Gaussian electrode lens that cancels the standing wave

Problem. A circular capacitive reactor has one flat electrode and one concave electrode, with a dielectric lens filling the concavity. Find the lens depth h(r) for which the axial field in the sheaths is independent of radius. Show that for weak skin effect in an electrically thin cell this shape does not depend on the sheath width. Evaluate it for a vacuum lens.

1. Premises and conventions

P1. Geometry. The coordinates are (r, φ, z), and the region treated is r ≤ R. A flat electrode lies at z = 0. Above it is a gap of uniform height g made of four flat layers: a sheath of width s, a plasma of thickness d, a second sheath of width s, and a dielectric plate of thickness b that separates the plasma from the lens. Thus g = 2s + d + b. The lens fills g < z < a(r), where a(r) = g + h(r) is the smooth surface of the shaped electrode and h > 0 for r < R. Both electrodes are perfect conductors.

P2. Media. Each layer is linear, uniform, lossless and non-magnetic, with relative permittivity ε. The sheaths are electron-free layers of fixed width with ε = 1. The plate has ε_d ≥ 1 and the lens has ε_r ≥ 1. The plasma consists of immobile ions and cold, collisionless electrons of density n, so that

ε_p = 1 − ω_p²/ω²,  ω_p² = ne²/(ε₀m_e).

We take ω_p > ω. With k₀ = ω/c, the skin depth δ is defined by

1/δ² = −ε_p k₀² = (ω_p² − ω²)/c².

P3. Fields. All fields vary as exp(iωt), are axisymmetric and are regular on the axis. They are transverse magnetic, with components E_r, E_z and H_φ ≡ H. Power enters through the rim, and there is no source at r < R.

P4. Height. Let β be the largest of 1/δ, √ε_d k₀ and √ε_r k₀, so that |ε|k₀² ≤ β² in every layer. We assume βa(r) < π/2 at all radii. The stronger condition βa ≪ 1 is introduced in step 6.

Under P2 and P3, the laws of Ampère and Faraday in each layer are

(1/r) ∂(rH)/∂r = iωε₀ε E_z,  (1)

−∂H/∂z = iωε₀ε E_r,  (2)

∂E_r/∂z − ∂E_z/∂r = −iωμ₀H.  (3)

The tangential components E_r and H are continuous at each flat interface. The tangential electric field vanishes on both electrodes.

2. What a uniform sheath field imposes at the flat electrode

Require E_z(r, 0) = E₀ for all r < R, with E₀ a nonzero constant, made real by the choice of time origin. Multiply (1) by r and integrate from the axis, with ε = 1. Regularity removes the integration constant and leaves

H(r, 0) = iωε₀E₀ r/2.  (4)

On the conductor E_r = 0, so (2) gives

∂H/∂z = 0 at z = 0.  (5)

The requirement therefore fixes both H and its normal derivative on the flat electrode.

3. The field in the whole cell

Equation (4) suggests a field in which H is proportional to r at every height. Try

E_z = F(z)/ε,  H = (iωε₀r/2) F(z),  E_r = (k₀²r/2) G(z).  (6)

Equation (1) is satisfied identically, because (1/r) d(r²/2)/dr = 1. In (2), the common factor iωε₀r/2 cancels. In (3), ∂E_z/∂r = 0 and ω²μ₀ε₀ = k₀², so the common factor k₀²r/2 cancels. With a prime for d/dz, what remains is

F′ = −εk₀²G,  G′ = F.  (7)

Conditions (4) and (5) become F(0) = E₀ and G(0) = 0. Continuity of H and E_r makes F and G continuous at the interfaces. The linear system (7) then has one solution, and it is real.

No other field meets the requirement. Suppose there were a second one, and form the difference. In each layer the Cartesian components of its magnetic field obey the Helmholtz equation ∇²H_j + εk₀²H_j = 0. This equation is elliptic with constant coefficients. By Holmgren's uniqueness theorem and the analyticity of its solutions, a solution that vanishes with its normal derivative on an open piece of a plane boundary vanishes throughout the connected layer.

By (4) and (5), the difference has such zero data at z = 0, so its magnetic field vanishes in the lower sheath. Since ε ≠ 0, (1) and (2) make its electric field vanish there too. Continuity of H and E_r, together with (2), hands zero data to the next layer, and the argument repeats up to the lens.

Hence (6) is the required field. In particular, if E_z is independent of radius at the flat electrode, it is independent of radius throughout both sheaths and the plasma.

4. The ratio of radial to axial field

Define the length Y(z) = G/F. By (6),

E_r/E_z = εk₀² r Y/2.

The quotient rule and (7) give Y′ = (G′F − GF′)/F², that is,

Y′ = 1 + εk₀²Y²,  Y(0) = 0,  (8)

with Y continuous at the interfaces. By P4, Y′ lies between 1 − β²Y² and 1 + β²Y². The solutions of these two limiting equations that start from zero are tanh(βz)/β and tan(βz)/β. The comparison theorem for first-order differential equations, applied layer by layer, gives

tanh(βz)/β ≤ Y(z) ≤ tan(βz)/β.  (9)

So Y is finite and positive for 0 < z < π/(2β). It follows that F has no zero in the cell: F and G cannot vanish together in a nonzero solution of (7), so Y would diverge at a first zero of F.

5. The condition on the shaped electrode

A tangent to the surface z = a(r) has radial and axial components (1, da/dr). The tangential field vanishes when

E_r + (da/dr) E_z = 0 at z = a(r).  (10)

The medium next to this electrode is the lens, so the field ratio of step 4 is taken with ε = ε_r:

da/dr = −(ε_r k₀² r/2) Y(a).  (11)

Because Y > 0, the cell is highest on the axis and narrows outward. Separating the variables and integrating from the axis gives

∫ dz/Y(z), from a(r) to a(0), = ε_r k₀²r²/4.  (12)

Steps 2 to 5 show that (12) is necessary. Conversely, if the electrode obeys (12), the field (6) satisfies Maxwell's equations and all interface and electrode conditions. It is then a solution for the reactor when the feed supplies its tangential field at r = R.

6. Weak skin effect: the Gaussian

Now take βa(0) ≪ 1. By the definition of β, this means weak skin effect, a(0) ≪ δ, and a cell that is thin compared with the wavelength in the plate and in the lens.

For small x, tan x = x(1 + x²/3 + …) and tanh x = x(1 − x²/3 + …). The bounds (9) therefore give

Y(z) = z [1 + O(β²z²)].

The left side of (12) becomes ln[a(0)/a(r)], with a relative error of order β²a(0)². Exponentiating and writing a = g + h gives, to leading order,

g + h(r) = [g + h(0)] exp(−ε_r k₀²r²/4).  (13)

This is the required shape. The Gaussian describes the whole distance between the electrodes, and g includes the plate. At fixed g, equation (13) contains neither s nor n nor ε_d. To this order, one lens serves for every sheath width and every plasma density that satisfy the premises.

The depth h must not be negative at the rim. With q = ε_r k₀²R²/4, the shallowest lens has h(R) = 0 and

h(0) = g [exp(q) − 1].  (14)

7. Where the sheath width enters

Integrate (8) from 0 to z and insert the leading form of Y on the right:

Y(z) = z + k₀² ∫ ε(ζ) ζ² dζ + O(β⁴z⁵),  (15)

where the integral runs from 0 to z. The plasma occupies s < z < s + d, so its contribution to Y(g) − g is

−[(s + d)³ − s³]/(3δ²).

The sheath width thus first appears in a term of relative order β²g².

The effect can be bounded for all sheath widths at once. Insert (9) in (12) for a lens with h(R) = 0, and use the primitives ln sin(βz) of β cot(βz) and ln sinh(βz) of β coth(βz):

ln[sin(βa(0))/sin(βg)] ≤ q ≤ ln[sinh(βa(0))/sinh(βg)].

Provided exp(q) sin(βg) < 1, solving for h(0) = a(0) − g gives

(1/β) arsinh[exp(q) sinh(βg)] − g ≤ h(0) ≤ (1/β) arcsin[exp(q) sin(βg)] − g.  (16)

Neither limit contains s, and both tend to (14) as βg → 0.

Equation (12) can also be solved without expansion. Across a uniform layer of thickness w, the solution of (8) and the addition theorem for tan or tanh give

Y_top = (Y_bottom + T)/(1 − εk₀² T Y_bottom).  (17)

Here T = tan(√ε k₀w)/(√ε k₀) in a sheath or the plate, and T = δ tanh(w/δ) in the plasma. Four applications, starting from Y = 0, yield Y(g).

In the lens put κ = √ε_r k₀ and define ℓ by tan(κℓ) = κY(g), with 0 < κℓ < π/2. The solution of (8) there is Y = tan[κ(z − g + ℓ)]/κ, and 1/Y has the primitive ln sin[κ(z − g + ℓ)]. Then (12) becomes

sin[κ(ℓ + h(r))] = sin[κ(ℓ + h(0))] exp(−κ²r²/4).  (18)

For h(R) = 0 the central depth is

h(0) = (1/κ) arcsin[exp(q) sin(κℓ)] − ℓ.  (19)

When βa(0) ≪ 1, ℓ tends to g and the sines tend to their arguments, so (18) returns (13).

8. The standing wave that the lens cancels

Define the local voltage U(r) as the integral of E_z over z from 0 to a(r). Differentiate it by Leibniz's rule and replace ∂E_z/∂r by means of (3):

dU/dr = [(da/dr) E_z + E_r] at z = a, − E_r(r, 0) + iωμ₀ ∫ H dz.

The bracket vanishes by (10), and E_r(r, 0) = 0. For this step, take the thin-cell premise that H does not vary across the height. By (1), εE_z is then a function P(r) of radius alone, equal to the field in the sheaths. It follows that

dU/dr = iωμ₀ a H,  U = ΛP,

Λ = Λ₀ + h/ε_r,  Λ₀ = 2s + d/ε_p + b/ε_d.

Solve the first relation for H and substitute in (1):

(1/r) d/dr [(r/a) d(ΛP)/dr] + k₀²P = 0.  (20)

With two flat electrodes, h = 0 and a = g. For Λ₀ > 0, (20) is then Bessel's equation of order zero, whose regular solution is the standing wave

P(r) = P(0) J₀(Kr),  K = k₀ √(g/Λ₀).  (21)

Its wavenumber depends on the sheath width through Λ₀.

With the lens, set P constant in (20) and integrate once from the axis. This gives dΛ/dr = −k₀²ra/2. Since Λ₀ is independent of r, dΛ/dr = (1/ε_r) da/dr, and a second integration reproduces (13). The sheath width drops out because it belongs to the constant part of Λ, which differentiation removes.

The voltage still varies with radius, as U = E₀(Λ₀ + h/ε_r), but all of its variation falls across the lens. For h(R) = 0,

U(0)/U(R) = 1 + h(0)/(ε_r Λ₀).  (22)

9. Numerical illustration

Take a reactor of diameter 2R = 1 m, driven at 67.8 MHz, with a vacuum lens, ε_r = 1. The following are assumed parameters of a model reactor, and the results belong to that model: a gap g = 30 mm, which includes a plate with b = 3 mm and ε_d = 4; an electron density n = 10¹⁵ m⁻³; and sheath widths s of 2, 3 and 4 mm. The lens depth is zero at the rim.

The vacuum wavenumber is k₀ = 1.421 m⁻¹, so q = 0.1262. The plasma has ε_p = −16.5 and δ = 173 mm. The largest of the three wavenumbers in P4 is 1/δ, which sets β.

Equation (14) gives the central depth h(0) = 4.035 mm. Then βa(0) = 0.197, which satisfies P4, and the expansion parameter of step 6 is β²a(0)² = 0.039. By (13), the depths at r = R/4, R/2 and 3R/4 are 3.77, 2.98 and 1.70 mm.

The table lists Y(g) from (17), the unexpanded central depth from (19), and its departure from the Gaussian value. The last column is the rim-to-centre ratio of the sheath field without the lens, from (21).

s (mm) | Y(g) (mm) | h(0) (mm) | departure (%) | J₀(KR)
2 | 29.85 | 4.016 | −0.49 | 0.15
3 | 29.87 | 4.018 | −0.42 | 0.42
4 | 29.89 | 4.021 | −0.35 | 0.56

For s = 3 mm, the first correction in (15) gives Y(g) − g = −0.130 mm, against −0.129 mm from (17). For the same sheath, Λ₀ = 5.48 mm, and (22) gives a voltage on the axis 1.74 times that at the rim.

How much nonuniformity does the lens remove? The plot shows the sheath field against radius, relative to its value on the axis, at 67.8 MHz with g = 30 mm and n = 10¹⁵ m⁻³: between flat electrodes it follows the standing wave (21) and falls at the rim to 0.56 for s = 4 mm and to 0.15 for s = 2 mm. With the Gaussian lens (13), of central depth 4.04 mm, all three profiles become the same horizontal line, to leading order in βa(0).

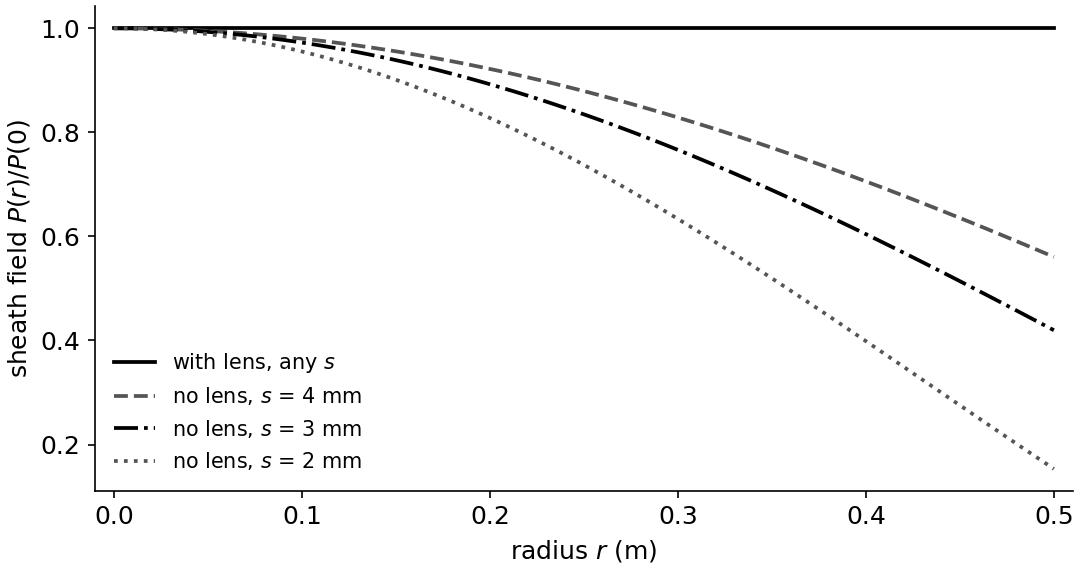

Across the three sheath widths, the field ratio between flat electrodes changes by more than a factor of three, while the required lens depth stays within 1 % of the Gaussian value of 4.04 mm. For any sheath width that fits in this gap, (16) confines the central depth to between 3.99 and 4.08 mm.